**Question.** A CALPHAD description can give a ferromagnetic phase the extra molar Gibbs energy $G_\mathrm{mag}=RT\ln(\beta+1)\,g(T/T_C)$, where $g$ is built from fractions such as $\frac{518}{1125}$ and $\frac{11692}{15975}$. Where do these fractions come from? And what does the term amount to for bcc Fe, with the Curie temperature $T_C=$ 1043 K (compiled value, Brännvall 2024) and the assumed model parameters $\beta=$ 2.22 and $p=$ 0.40?

**Answer.** The fractions come from integrals of a truncated heat capacity. Six short problems lead from that heat capacity to the numbers for iron.

Conventions: all quantities are per mole of atoms, at fixed pressure and composition. $T_C$ is the Curie temperature, $t=T/T_C$, and $\beta>0$ is the moment parameter in Bohr magnetons per atom. The parameter $p$, with $0<p<1$, is the fraction of the total magnetic enthalpy that is absorbed above $T_C$. None of $T_C$, $\beta$ and $p$ depends on temperature. The zero of magnetic enthalpy and entropy is the fully disordered paramagnetic state, reached as $T\to\infty$.

### Problem 1: Truncate the heat capacity and integrate it

Inden's magnetic heat capacity is

$$C=K^-R\ln\frac{1+t^3}{1-t^3}\quad(t<1),\qquad C=K^+R\ln\frac{1+t^{-5}}{1-t^{-5}}\quad(t>1).$$

Keep three terms of each series. Find the entropy and enthalpy absorbed below and above $T_C$.

**Solution.** For $|x|<1$,

$$\ln\frac{1+x}{1-x}=2\left(x+\frac{x^3}{3}+\frac{x^5}{5}+\dots\right).$$

With $x=t^3$ and $x=t^{-5}$ the three-term forms are

$$C=2\left(t^3+\frac{t^9}{3}+\frac{t^{15}}{5}\right)K^-R\quad(t<1),$$

$$C=2\left(t^{-5}+\frac{t^{-15}}{3}+\frac{t^{-25}}{5}\right)K^+R\quad(t>1).$$

From here on, these two lines define the model. The entropy absorbed is $\int C\,dT/T=\int C\,dt/t$:

$$\Delta S^-=2\left(\frac13+\frac1{27}+\frac1{75}\right)K^-R=\frac{518}{675}K^-R,$$

$$\Delta S^+=2\left(\frac15+\frac1{45}+\frac1{125}\right)K^+R=\frac{518}{1125}K^+R.$$

The enthalpy absorbed is $\int C\,dT=T_C\int C\,dt$:

$$\Delta H^-=2\left(\frac14+\frac1{30}+\frac1{80}\right)K^-RT_C=\frac{71}{120}K^-RT_C,$$

$$\Delta H^+=2\left(\frac14+\frac1{42}+\frac1{120}\right)K^+RT_C=\frac{79}{140}K^+RT_C.$$

### Problem 2: Fix the two amplitudes

Require a total magnetic entropy $R\ln(\beta+1)$ and an enthalpy fraction $p$ above $T_C$. Find $K^-$ and $K^+$.

**Solution.** A localized spin $S=\beta/2$ with the moment $\beta$ has $\beta+1$ states, hence the molar entropy $R\ln(\beta+1)$ when all states are equally likely. The model takes over this expression for non-integer $\beta$ as a premise.

The enthalpy condition $\Delta H^+=p(\Delta H^-+\Delta H^+)$ means $\Delta H^-=(1/p-1)\Delta H^+$, so

$$K^-=\frac{79}{140}\cdot\frac{120}{71}\left(\frac1p-1\right)K^+=\frac{474}{497}\left(\frac1p-1\right)K^+.$$

Insert this into $\Delta S^-+\Delta S^+=R\ln(\beta+1)$:

$$K^+\left[\frac{518}{1125}+\frac{518}{675}\cdot\frac{474}{497}\left(\frac1p-1\right)\right]=\ln(\beta+1).$$

The product of fractions reduces to $\frac{11692}{15975}$. Therefore

$$K^+=\frac{\ln(\beta+1)}{D},\qquad D=\frac{518}{1125}+\frac{11692}{15975}\left(\frac1p-1\right).$$

Both amplitudes are positive, because $\beta>0$ and $0<p<1$.

### Problem 3: The Gibbs energy above $T_C$

Express $G_\mathrm{mag}$ through $C$, find its sign, and evaluate it for $t>1$.

**Solution.** Enthalpy and entropy vanish as $T\to\infty$, so

$$H_\mathrm{mag}(T)=-\int_T^\infty C\,dT',\qquad S_\mathrm{mag}(T)=-\int_T^\infty\frac{C}{T'}\,dT'.$$

Then $G_\mathrm{mag}=H_\mathrm{mag}-TS_\mathrm{mag}$ becomes

$$G_\mathrm{mag}(T)=-\int_T^\infty C(T')\left(1-\frac{T}{T'}\right)dT'.$$

Inside the integral $C>0$ and $T'>T$. Hence $G_\mathrm{mag}<0$ at every finite temperature: the magnetic term stabilizes the phase relative to its disordered state, above $T_C$ as well as below.

For $t>1$ the integration gives

$$\frac{G_\mathrm{mag}}{RT}=-2\left[t^{-5}\left(\frac14-\frac15\right)+t^{-15}\left(\frac1{42}-\frac1{45}\right)+t^{-25}\left(\frac1{120}-\frac1{125}\right)\right]K^+.$$

The brackets are $\frac1{20}$, $\frac1{630}$ and $\frac1{3000}$. Dividing by $\ln(\beta+1)$ yields

$$g(t)=-\frac1D\left(\frac{t^{-5}}{10}+\frac{t^{-15}}{315}+\frac{t^{-25}}{1500}\right)\qquad(t>1).$$

### Problem 4: The Gibbs energy below $T_C$

Find $g(t)$ for $t<1$.

**Solution.** Start at $T=0$. There the whole enthalpy and the whole entropy are still to be absorbed:

$$H_\mathrm{mag}(0)=-\frac{\Delta H^+}{p}=-\frac{79}{140\,p}K^+RT_C,\qquad S_\mathrm{mag}(0)=-R\ln(\beta+1).$$

The negative entropy is a difference from the disordered reference. Heating to $T$ adds $\int_0^T C\,dT'$ to the enthalpy and $\int_0^T C\,dT'/T'$ to the entropy, so

$$\frac{G_\mathrm{mag}}{RT}=\ln(\beta+1)-\frac{79}{140\,p\,t}K^++2\left[t^3\left(\frac14-\frac13\right)+\frac{t^9}{3}\left(\frac1{10}-\frac19\right)+\frac{t^{15}}{5}\left(\frac1{16}-\frac1{15}\right)\right]K^-.$$

The last term equals $-K^-\left(\frac{t^3}{6}+\frac{t^9}{135}+\frac{t^{15}}{600}\right)$. Insert $K^-$ and $K^+$ from Problem 2 and divide by $\ln(\beta+1)$:

$$g(t)=1-\frac1D\left[\frac{79}{140\,p\,t}+\frac{474}{497}\left(\frac1p-1\right)\left(\frac{t^3}{6}+\frac{t^9}{135}+\frac{t^{15}}{600}\right)\right]\qquad(t<1).$$

Together with the branch for $t>1$, this is the Inden–Hillert–Jarl function.

### Problem 5: Do the branches join at $T_C$?

Check the value of $g$ at $t=1$. What happens to the entropy and the heat capacity there?

**Solution.** Put $q=1/p-1$ and multiply the lower branch at $t=1$ by $D$. Since $\frac{79}{140}=\frac{474}{497}\cdot\frac{71}{120}$, the terms proportional to $q$ are

$$\frac{474}{497}\,q\left[\frac{518}{675}-\frac{71}{120}-\left(\frac16+\frac1{135}+\frac1{600}\right)\right]=0.$$

What remains is

$$D\,g(1)=\frac{518}{1125}-\frac{79}{140}=-\left(\frac1{10}+\frac1{315}+\frac1{1500}\right),$$

which is the value from the upper branch. The entropy is continuous too, because it is an integral of a bounded $C/T$ near $T_C$. The model therefore has no latent heat at $T_C$.

The heat capacity has a step unless $K^-=K^+$. Since $1+\frac13+\frac15=\frac{23}{15}$, its one-sided limits are $\frac{46}{15}K^-R$ from below and $\frac{46}{15}K^+R$ from above. It falls on heating through $T_C$ if $K^->K^+$, which means $p<\frac{474}{971}\approx$ 0.488.

### Problem 6: Apply it to bcc Fe

Use the parameters in the question. Find the magnetic enthalpy at $T=0$, the step in $C$, and $G_\mathrm{mag}$ at 800 K, at $T_C$ and at 1200 K.

**Solution.** The constants are $D=$ 1.558, $K^-=$ 1.074 and $K^+=$ 0.7504.

At $T=0$ the term $TS_\mathrm{mag}$ vanishes, so $G_\mathrm{mag}(0)=H_\mathrm{mag}(0)=$ −9181 J/mol. At $T_C$ the magnetic heat capacity falls from 27.4 to 19.1 J/(mol K).

The share of the entropy absorbed above $T_C$ is $\frac{518}{1125\,D}=$ 0.295, smaller than the enthalpy share $p=$ 0.40.

The two branches of $g$ give:

| $T$ (K) | $t$ | $g(t)$ | $G_\mathrm{mag}$ (J/mol) |
|---|---|---|---|
| 800 | 0.7670 | −0.2500 | −1944 |
| 1043 | 1 | −0.06664 | −675.8 |
| 1200 | 1.151 | −0.03209 | −374.4 |

These are results of the model with its assumed $\beta$ and $p$.

The temperature $T$ is varied in the plot of $G_\mathrm{mag}$ for bcc Fe, with $T_C=$ 1043 K, $\beta=$ 2.22 and $p=$ 0.40 held fixed. The curve rises towards zero on heating and passes $T_C$, marked by the vertical line, without a jump or a kink. Above $T_C$ a small negative contribution remains and fades as the temperature increases.

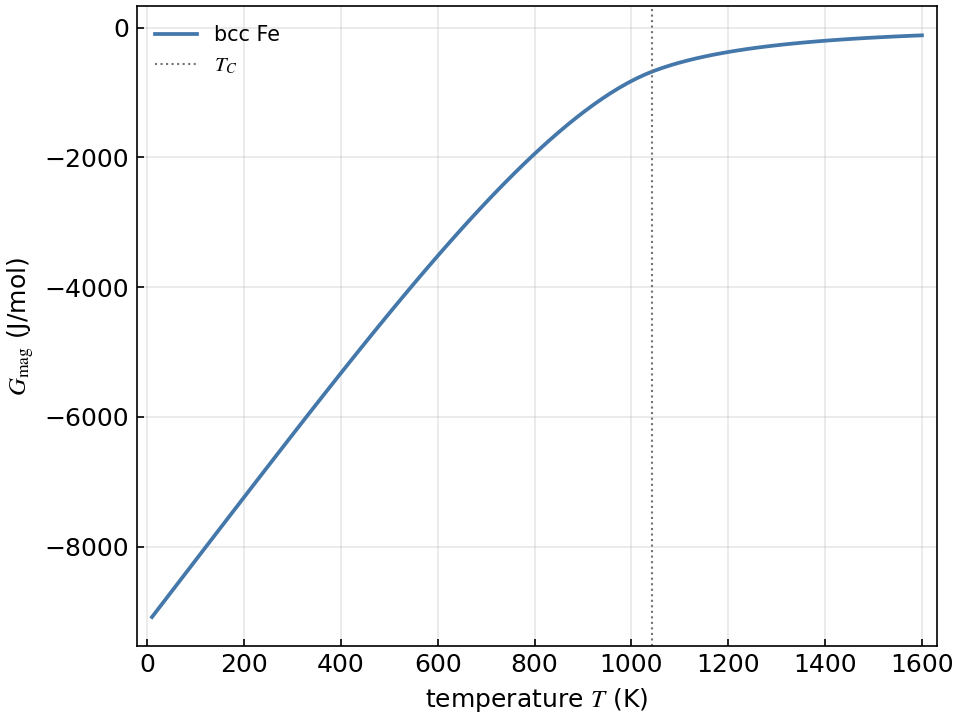

In an equilibrium calculation the term is added to the Gibbs energy of the disordered bcc phase, $G_\mathrm{bcc}=G_\mathrm{bcc}^\mathrm{para}+G_\mathrm{mag}$. Take a competing phase of the same composition, temperature and pressure that has no magnetic term. The bcc phase has the lower Gibbs energy as long as

$$G_\mathrm{bcc}^\mathrm{para}-G_\mathrm{comp}<-G_\mathrm{mag}.$$

At 800 K the disordered bcc phase may thus lie up to 1944 J/mol above its competitor before magnetic order fails to make it the more stable of the two. At 1200 K, above the Curie temperature, this margin has shrunk to 374.4 J/mol.